# Three-dimensional difference PDF: limits and scaling

## 1. Definition

Premises: kinematic scattering, a real scattering density $n(\mathbf r)$, $N\to\infty$ lattice sites, and a statistically homogeneous ensemble $\langle\cdot\rangle$ of instantaneous configurations. With $F(\mathbf q)=\int n\,e^{i\mathbf q\cdot\mathbf r}d^3r$, the diffuse intensity per site is

$$I_D=\frac{\langle|F|^2\rangle-|\langle F\rangle|^2}{N}.$$

By the correlation theorem, the two terms are the transforms of the mean autocorrelation of $n$ and of the autocorrelation of $\langle n\rangle$, each per site. The difference pair distribution function is therefore

$$\Delta P(\mathbf r)=\int\frac{d^3q}{(2\pi)^3}\,I_D\,e^{-i\mathbf q\cdot\mathbf r}=P_{\rm real}-P_{\rm av}.$$

## 2. Assumed pair model

**Occupation.** Point scatterers A and B have fractions $c_A\ge c_B$ and real amplitudes $f_A,f_B$. Write

$$\bar f=c_Af_A+c_Bf_B,\qquad \Delta f=f_B-f_A,\qquad K=c_Ac_B\Delta f^2.$$

For a lattice vector $\mathbf R\ne0$, the Warren–Cowley parameter $\alpha$ fixes the pair probabilities:

$$p_{AA}=c_A^2+c_Ac_B\alpha,\quad p_{BB}=c_B^2+c_Ac_B\alpha,\quad p_{AB}=p_{BA}=c_Ac_B(1-\alpha).$$

Put $\tau_A=-c_B$ and $\tau_B=c_A$, so that $f_s=\bar f+\Delta f\,\tau_s$. Then $\langle\tau_s\tau_t\rangle=c_Ac_B\alpha$ and $\langle\tau_s^2\tau_t\rangle=(c_A-c_B)c_Ac_B\alpha$.

**Displacement.** Each species has a centred Gaussian displacement $\mathbf u$ of variance $\sigma^2$ per axis, static part included. Set $w^2=2\sigma^2$. Let $\mathsf C$ be the symmetric part of $\langle\mathbf u_0\mathbf u_{\mathbf R}^{\mathsf T}\rangle$, and let $z$ run along $\mathbf R$.

**Size effect.** For species $s,t$, the relative displacement is taken as Gaussian, with mean $d_{st}=d\,(\tau_s+\tau_t)$ along $z$ and a common covariance $\mathsf V$. The means average to zero. The total covariance must be $w^2\mathsf 1-2\mathsf C$, hence

$$\mathsf V=w^2\mathsf 1-2\mathsf C-2c_Ac_B(1+\alpha)d^2\,\hat{\mathbf z}\hat{\mathbf z}^{\mathsf T},$$

which is required to be positive definite. The parameters $\alpha$, $d$ and $\mathsf C$ depend on $\mathbf R$.

Let $G(\mathbf x;\mathsf V)$ be the normalised Gaussian, $g=G(\mathbf x;w^2\mathsf 1)$ and $\mathbf x=\mathbf r-\mathbf R$. Each $\mathbf R\neq0$ contributes

$$\Delta P_{\mathbf R}=\sum_{s,t}p_{st}f_sf_t\,G(\mathbf x-d_{st}\hat{\mathbf z};\mathsf V)-\bar f^2g.\tag{1}$$

The origin contributes $(\bar f^2+K)\,\delta(\mathbf r)-\bar f^2g$.

## 3. Three signatures and their dimensions

The moments of $\tau$ give

$$W=\sum p_{st}f_sf_t=\bar f^2+K\alpha,$$

$$D=\sum p_{st}f_sf_td_{st}=2c_Ac_B\Delta f\,d\,\big[\bar f(1+\alpha)+(c_A-c_B)\Delta f\,\alpha\big].$$

A small change $\delta\mathsf V$ changes $G$ by $\tfrac12\delta\mathsf V:\nabla\nabla G$. To first order in $d/w$ and $\mathsf C/w^2$,

$$\Delta P_{\mathbf R}\simeq K\alpha\,g-D\,\partial_zg-W\,\mathsf C:\nabla\nabla g.\tag{2}$$

Substitutional order gives a peak, the size effect a plus–minus pair, and covariance a second derivative. Integrating (1) without expansion gives

$$\int\Delta P_{\mathbf R}\,d^3x=K\alpha,\qquad\int z\,\Delta P_{\mathbf R}\,d^3x=D.$$

From here on $\mathsf C=\rho\sigma^2\mathsf 1$, with $\rho>0$ for in-phase motion.

$\Delta P$ has the dimension of amplitude squared per volume. Its natural unit is $\bar f^2g_0$, with $g_0=(2\pi w^2)^{-3/2}$. In this unit (1) depends on $\mathbf x/w$ and five numbers: $c_B$, $\alpha$, $\Delta f/\bar f$, $d/w$ and $\rho$. Define $\kappa=K/\bar f^2$. The lattice adds the ratio $w/R_1$, with $R_1$ the nearest-neighbour distance. Midway between neighbours, $g/g_0=e^{-R_1^2/8w^2}$.

## 4. Strength and range of order

For $d=\rho=0$, (1) equals $K\alpha g$ throughout the interval $-c_B/c_A\le\alpha\le1$ allowed by $p_{st}\ge0$. Transforming back, with $\alpha_0=1$,

$$I_D=(\bar f^2+K)(1-e^{-q^2w^2/2})+Ke^{-q^2w^2/2}S(\mathbf q),\qquad S=\sum_{\mathbf R}\alpha_{\mathbf R}e^{i\mathbf q\cdot\mathbf R}.$$

Take an fcc lattice, $\mathbf R=\tfrac a2(n_1,n_2,n_3)$ with even index sum, and $c_B=1/4$. Perfect L1₂ order, averaged over the four choices of B sublattice, has $\alpha_{\mathbf R}=\phi_{\mathbf R}=\tfrac13\sum_m(-1)^{n_m}$, equal to $1$ or $-1/3$. For short-range order assume

$$\alpha_{\mathbf R}=\eta\,\phi_{\mathbf R}\,e^{-R/\xi},\qquad \mathbf R\ne0,\quad 0<\eta\le1.$$

At the superlattice point $\mathbf Q=(2\pi/a)(1,0,0)$, cubic symmetry lets $\phi_{\mathbf R}$ replace the phase factor:

$$S(\mathbf Q)=1+\eta\sum_{\mathbf R\ne0}\phi_{\mathbf R}^2e^{-R/\xi}.$$

**Short range, $\xi\ll a$.** The twelve first and six second neighbours give

$$S(\mathbf Q)\simeq1+\eta\left(\tfrac43e^{-a/(\sqrt2\,\xi)}+6e^{-a/\xi}\right).$$

**Long range, $\xi\gg a$.** Use $\phi^2=\tfrac13+\tfrac23\phi$ and Poisson summation. The site density is $4/a^3$, and $e^{-R/\xi}$ transforms to $8\pi\xi^3/(1+k^2\xi^2)^2$. The $k=0$ term supplies the cubic growth, while the others form a convergent sum of order $a/\xi$:

$$S(\mathbf Q)=\frac{32\pi\eta}{3}\frac{\xi^3}{a^3}+1-\eta+O(a/\xi).\tag{3}$$

**Crossover.** The cubic term reaches the random-alloy level $S=1$ at $\xi_*=a\,(3/32\pi\eta)^{1/3}$.

## 5. Size effect

Set $\alpha=\rho=0$.

**Small $|d|/w$.** Expanding both the shifts and $\mathsf V$ to second order,

$$\Delta P_{\mathbf R}\simeq\left[\frac{Dz}{w^2}+\frac{M}{2w^2}\left(\frac{z^2}{w^2}-1\right)\right]g,$$

$$M=2c_Ac_B\Delta f\,d^2\big[(c_A-c_B)\bar f+c_Ac_B\Delta f\big].$$

The odd term has extrema $\pm Dg_0/(w\sqrt e)$ at $z=\pm w$. For positive amplitudes, its positive lobe lies outward when the stronger scatterer makes the longer bonds. The even correction at the centre, relative to the lobe height, has magnitude $\sqrt e\,|M/D|/2w$, linear in $|d|/w$.

**Large $|d|/w$.** The variance along the bond is $v^2=w^2-2c_Ac_Bd^2$, so $|d|<d_{\max}=w/\sqrt{2c_Ac_B}$. Near this bound the real-structure term splits into AA, AB and BB peaks, spaced by $|d|$, with heights proportional to $1/v$.

**Crossover.** The spacing equals $2v$ at $d_*=2w/\sqrt{1+8c_Ac_B}$.

## 6. Displacement correlation

Set $\alpha=d=0$. Then $\mathsf V=w^2(1-\rho)\mathsf 1$, and (1) gives the central value and the radius $x_0$ of the nodal sphere:

$$\frac{\Delta P_{\mathbf R}(0)}{\bar f^2g_0}=(1-\rho)^{-3/2}-1,\qquad x_0^2=-3w^2\,\frac{1-\rho}{\rho}\ln(1-\rho).$$

- **Small $|\rho|$.** The profile is $\tfrac12\rho\bar f^2(3-x^2/w^2)g$. In-phase motion gives a positive centre inside a negative shell. The central value is $\tfrac32\rho+\tfrac{15}8\rho^2+\dots$, and $x_0^2=3w^2(1-\rho/2+\dots)$.
- **$\rho\to1$.** The profile tends to $\bar f^2(\delta-g)$. The centre diverges as $(1-\rho)^{-3/2}$ and the node shrinks to zero.
- **$\rho\to-1$.** The centre tends to $2^{-3/2}-1$, and $x_0^2\to6w^2\ln2$.
- **Crossover.** The quadratic term of the central value matches the linear one at $|\rho|=4/5$.

## 7. Competition between the terms

**Contrast.** For $|\Delta f|\ll|\bar f|$, the three terms of (2) scale as $\Delta f^2$, $\Delta f$ and $\Delta f^0$. For $\bar f\to0$, which needs amplitudes of opposite sign, $P_{\rm av}$ vanishes and all three become proportional to $\alpha$. The two parts of $W$ are equal in size at $\kappa|\alpha|=1$.

**Sign of the centre.** For $d=0$ the central value is $g_0[W(1-\rho)^{-3/2}-\bar f^2]$. For $-1<\kappa\alpha<0$, so that $W>0$, the negative order peak acquires a positive centre once $\rho$ exceeds

$$\rho_*=1-(1+\kappa\alpha)^{2/3}=-\tfrac23\kappa\alpha+\tfrac19\kappa^2\alpha^2+\dots$$

**Wave vector.** For $\mathbf q$ along the bond, (2) transforms to

$$e^{iqR}e^{-q^2w^2/2}\left[K\alpha+iqD+W\rho\sigma^2q^2\right].$$

Successive terms have equal magnitude at $q_1=|K\alpha/D|$ and $q_2=|D/(W\rho\sigma^2)|$.

**Resolution.** A window $e^{-q^2b^2/2}$ on $I_D$ adds $b^2$ to every variance, so $w^2\to w^2+b^2$ at fixed $D$ and $\mathsf C$. The three heights in (2) are multiplied by $(1+b^2/w^2)^{-m/2}$, with $m=3,4,5$.

- For $b\ll w$ the factor is $1-mb^2/2w^2+\dots$
- For $b\gg w$ it is $(w/b)^m(1-mw^2/2b^2+\dots)$, so the order peak decays most slowly.

The effective correlation becomes $\rho w^2/(w^2+b^2)$. For $d=0$, $-1<\kappa\alpha<0$ and $\rho>\rho_*$, the centre turns negative again beyond $b_*=w\sqrt{\rho/\rho_*-1}$.

## 8. Numbers for a Cu₃Au model

Take A = Cu, B = Au and $T=$ 700 K. Compiled values for L1₂ Cu₃Au (listed by Nepal, 2019; temperature not stated) are $a=$ 3.75 Å and the bulk modulus $B_0=$ 151.83 GPa. The model adopts both for the short-range-ordered state.

The product $B_0a$ is a stiffness, so assume the equipartition form $\sigma^2=\gamma k_BT/(B_0a)$, with an assumed $\gamma=$ 1. At fixed $\alpha$, $d$ and $\rho$, the three heights in (2) then scale as $T^{-3/2}$, $T^{-2}$ and $T^{-3/2}$.

Further assumed parameters:

- X-ray amplitudes equal to the atomic numbers, $f_A=$ 29 and $f_B=$ 79;
- order parameters $\eta=$ 0.8 and $\xi=$ 4 Å;
- nearest-neighbour values $d=$ 0.04 Å and $\rho=$ 0.2.

All results below belong to this model. It has $w=$ 0.184 Å, $R_1=a/\sqrt2=$ 2.65 Å and $\kappa=$ 0.272. The midpoint overlap factor is 5.7 × 10⁻¹². The first two shells have $\alpha_{110}=$ −0.137 and $\alpha_{200}=$ 0.313. The lattice sum gives $S(\mathbf Q)=$ 32.9, against 32.7 from (3).

| Parameter | Model value | Crossover or bound |
|---|---|---|
| $\xi$ | 4 Å | $\xi_*=$ 1.25 Å |
| $d$ | 0.04 Å | $d_*=$ 0.233 Å and $d_{\max}=$ 0.301 Å (at $\alpha=\rho=0$) |
| $\rho$ | 0.2 | $\rho_*=$ 0.0251 (at $d=0$) |
| $b$ | 0 | $b_*=$ 0.486 Å (at $d=0$) |
| $q$ | $Q=$ 1.68 Å⁻¹ | $q_1=$ 2.65 Å⁻¹ and $q_2=$ 4.31 Å⁻¹ |

Since $q_1<q_2$, the leading first-order term along the bond is order below $q_1$, size effect between $q_1$ and $q_2$, and covariance above $q_2$.

The nearest-neighbour heights, in units of $\bar f^2g_0$, are:

| Term of (2) | Expression | Value |
|---|---|---|
| Order, centre | $\kappa\alpha$ | −0.0374 |
| Size effect, outer lobe | $D/(\sqrt e\,w\bar f^2)$ | 0.0464 |
| Covariance, centre | $\tfrac32\rho(1+\kappa\alpha)$ | 0.289 |

The central value is 0.251 from (2) and 0.337 from the unexpanded form (1). It is positive although unlike neighbours are preferred. The preference is carried by the integrated weight, $K\alpha_{110}=$ −64.4 electrons squared, which is independent of $d$, $\rho$ and $b$.

A tall covariance peak hides the shallow negative order peak in the nearest-neighbour profile $\Delta P_{\mathbf R}$, plotted along the bond with the three terms of (2) for $\alpha_{110}=$ −0.137, $d=$ 0.04 Å and $\rho=$ 0.2. The odd size-effect term shifts the maximum slightly outward and deepens the negative lobe on the inner side. The first-order sum (2) follows the shape of the unexpanded form (1) but falls short of it at the centre.

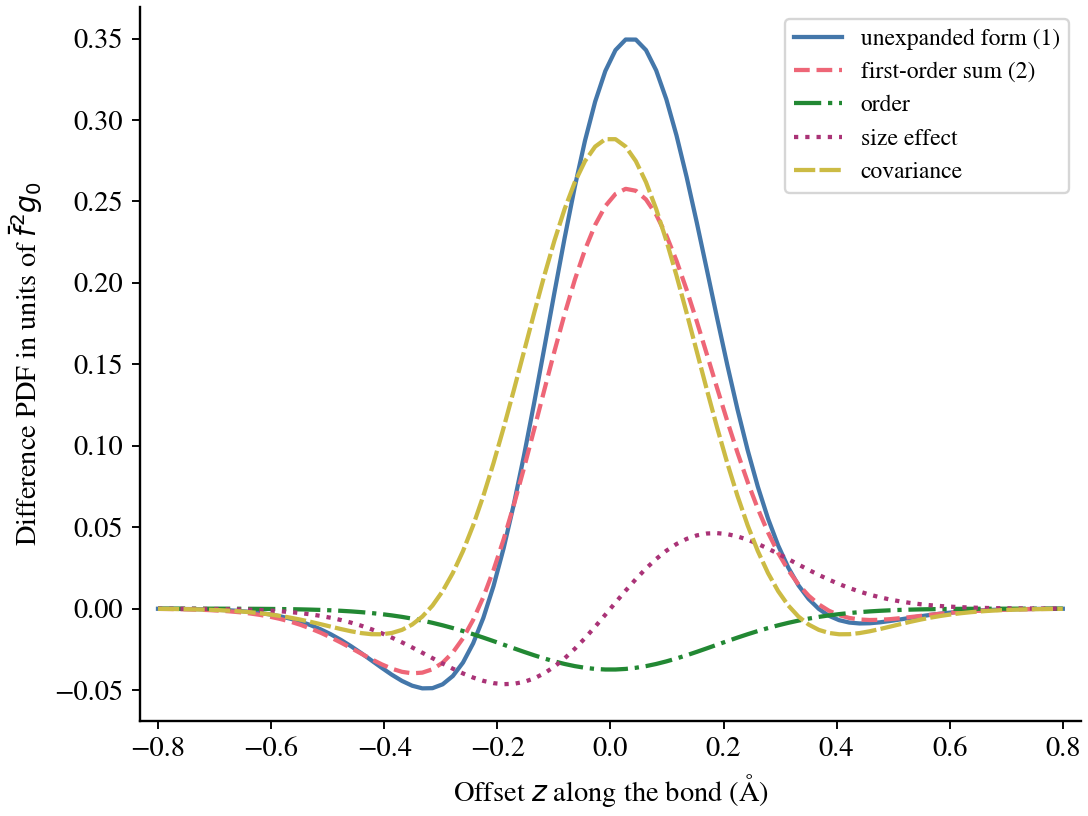

